# Effective switching current: the assumption of a linear current trajectory

## Problem

The n-type transistor of a nanosheet inverter discharges a fan-out-of-3 load from $V_{DD}$ to $V_{DD}/2$ at $V_{DD}$ = 0.7 V. The delay $t$ is the time this takes. The two end currents are

$$I_L=I_D(V_{GS}=V_{DD}/2,\;V_{DS}=V_{DD}),\qquad I_H=I_D(V_{GS}=V_{DD},\;V_{DS}=V_{DD}/2).$$

Premises kept throughout:

- The load capacitance $C$ is constant, and the current of the p-type transistor is left out.
- The gate voltage rises from $V_{DD}/2$ to $V_{DD}$ while the output falls from $V_{DD}$ to $V_{DD}/2$, along the straight bias line $V_{GS}+V_{DS}=3V_{DD}/2$.
- The current is positive on this line, and $I_H>I_L$.

The assumption under examination is a further one: **the drain current is a linear function of the output voltage along that line.**

(a) Show where the assumption enters the delay formula. (b) Derive the first correction when it is dropped. (c) Evaluate the correction for the model stage specified there.

## Solution

### (a) Where linearity enters (4 points)

Let $V$ be the output voltage and $u=2(V_{DD}-V)/V_{DD}$, which runs from 0 to 1 during the delay. From $C\,dV/dt=-I$ and $dV=-(V_{DD}/2)\,du$,

$$t=\frac{CV_{DD}}{2}\int_0^1\frac{du}{I(u)}. \tag{1}$$

Equation (1) holds for any positive $I(u)$. Linearity enters in the next step, where the integrand is replaced by means of

$$I_0(u)=I_L+(I_H-I_L)\,u .$$

The integral then gives

$$t_0=\frac{CV_{DD}}{2}\,\frac{\ln(I_H/I_L)}{I_H-I_L}=\frac{CV_{DD}}{2I_{\log}},\qquad I_{\log}=\frac{I_H-I_L}{\ln(I_H/I_L)}. \tag{2}$$

To reach the effective current, set $I_{\rm eff}=(I_H+I_L)/2$ and $\delta=(I_H-I_L)/(I_H+I_L)$. Since $\ln(I_H/I_L)=2\,\mathrm{artanh}\,\delta$,

$$t_0=\frac{CV_{DD}}{2I_{\rm eff}}\,\frac{\mathrm{artanh}\,\delta}{\delta}
=\frac{CV_{DD}}{2I_{\rm eff}}\left(1+\frac{\delta^2}{3}+\dots\right). \tag{3}$$

The form $CV_{DD}/(2I_{\rm eff})$ therefore rests on two separate steps: linearity, and then small $\delta$. Part (b) drops the first. All terms of the series are positive, so $I_{\rm eff}>I_{\log}$.

### (b) First correction for a curved trajectory (6 points)

The end currents are fixed, so the deviation from the straight line vanishes at $u=0$ and $u=1$. The lowest polynomial with this property is a parabola:

$$I(u)=I_0(u)+4b\,u(1-u),\qquad b=I(1/2)-I_{\rm eff}. \tag{4}$$

Here $b$ is the height of the current above the chord at the midpoint. To first order in $b$,

$$\frac1I=\frac1{I_0}-\frac{4b\,u(1-u)}{I_0^2}.$$

The integral needed follows from the substitution $x=I_0(u)$, for which $u=(x-I_L)/(I_H-I_L)$ and $1-u=(I_H-x)/(I_H-I_L)$:

$$\int_0^1\frac{u(1-u)}{I_0^2}\,du=\frac{1}{(I_H-I_L)^3}\int_{I_L}^{I_H}\left(-1+\frac{I_H+I_L}{x}-\frac{I_HI_L}{x^2}\right)dx$$

$$=\frac{(I_H+I_L)\ln(I_H/I_L)-2(I_H-I_L)}{(I_H-I_L)^3}.$$

Multiplying by $-4b\,CV_{DD}/2$ and dividing by $t_0$ from (2) gives

$$\boxed{\frac{\Delta t}{t_0}=-\,\frac{8b\,(I_{\rm eff}-I_{\log})}{(I_H-I_L)^2}} \tag{5}$$

Because $I_{\rm eff}>I_{\log}$, a trajectory that bulges above the chord ($b>0$) shortens the delay, and one that sags below it lengthens the delay.

**Check.** For $I_H\to I_L$, (3) gives $I_{\rm eff}-I_{\log}\to I_{\rm eff}\,\delta^2/3$, while $(I_H-I_L)^2=4I_{\rm eff}^2\delta^2$. Equation (5) then becomes $-2b/(3I_{\rm eff})$. This is minus the mean of the parabola, $2b/3$, divided by the current, as it must be for a nearly constant current.

### (c) Size in the nanosheet stage (6 points)

**Model.** The drain current is assumed to follow

$$I_D=G\,(V_{GS}-V_T)\,\frac{V_{DS}}{V_{DS}+V_c},$$

with assumed parameters $G$ = 200 µA/V, $V_T$ = 0.25 V and $V_c$ = 0.05 V. Each of the three driven inverters has an assumed input capacitance of 0.2 fF, and the drain and wire add an assumed 0.4 fF. Hence $C=3C_{\rm in}+C_{\rm out}$ = 1.00 fF.

**Sign.** On the bias line $V_{GS}=V_{DD}(1+u)/2$ and $V_{DS}=V_{DD}(1-u/2)$. Differentiating twice,

$$\frac{d^2I}{du^2}=-\frac{G\,V_c\,V_{DD}^2\,\left(\tfrac32V_{DD}-V_T+V_c\right)}{2\,(V_{DS}+V_c)^3}<0 .$$

The trajectory is concave, so $b>0$, and the correction shortens the delay.

**Currents.**

| Quantity | Value (µA) |
|---|---|
| $I_L$ | 18.7 |
| $I(1/2)$ | 50.2 |
| $I_H$ | 78.8 |
| $I_{\rm eff}$ | 48.7 |
| $I_{\log}$ | 41.7 |
| $b$ | 1.51 |

**Correction.** Equation (5) gives $\Delta t/t_0$ = −2.33 %.

**Independent check.** For this model, (1) can be integrated without any expansion. With $S=\tfrac32V_{DD}-V_T$, the bias line gives $(V_{GS}-V_T)+V_{DS}=S$, so partial fractions lead to

$$t=\frac CG\left[\left(1+\frac{V_c}{S}\right)\ln\frac{V_{DD}-V_T}{V_{DD}/2-V_T}+\frac{V_c}{S}\ln2\right]. \tag{6}$$

**Delays.**

| Expression | Delay (ps) |
|---|---|
| Linear trajectory, (2) | 8.39 |
| With first correction, $t_0+\Delta t$ | 8.19 |
| Full model integral, (6) | 8.21 |
| $CV_{DD}/(2I_{\rm eff})$ | 7.19 |
| $CV_{DD}/(2I_{Dsat})$, with $I_{Dsat}=I_D(V_{DD},V_{DD})$ | 4.17 |

The corrected delay lies 0.21 % below the full integral. The linear formula lies 2.2 % above it.

$V_c$ is varied in the plot of the deviations of three delay expressions from the full integral (6), with $V_{DD}$ = 0.7 V and $V_T$ = 0.25 V held fixed; $G$ and $C$ cancel. The linear formula is exact at $V_c=0$ and increasingly overestimates the delay as $V_c$ grows, while the first correction removes most of this error. The $I_{\rm eff}$ estimate starts well below the full integral and approaches it over the range shown.

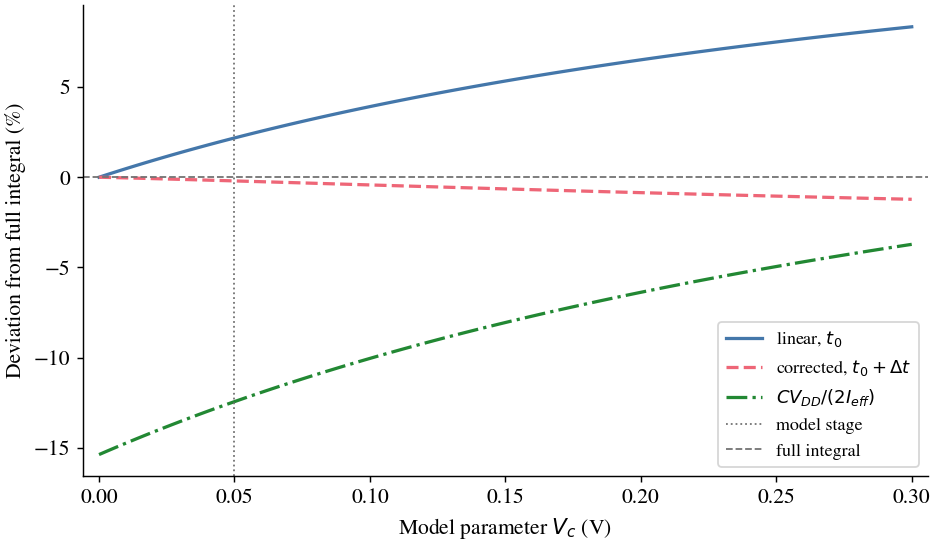

**Conclusion.** In this model stage, dropping linearity changes the delay by −2.33 % to first order. The other step, replacing $I_{\log}$ by $I_{\rm eff}$, matters more: $t_0$ exceeds $CV_{DD}/(2I_{\rm eff})$ by 16.7 %. Both changes lower the delay from $t_0$: the bulge moves it towards the $I_{\rm eff}$ value but does not reach it. The $I_{\rm eff}$ estimate is nevertheless closer to the full integral than the one with $I_{Dsat}$.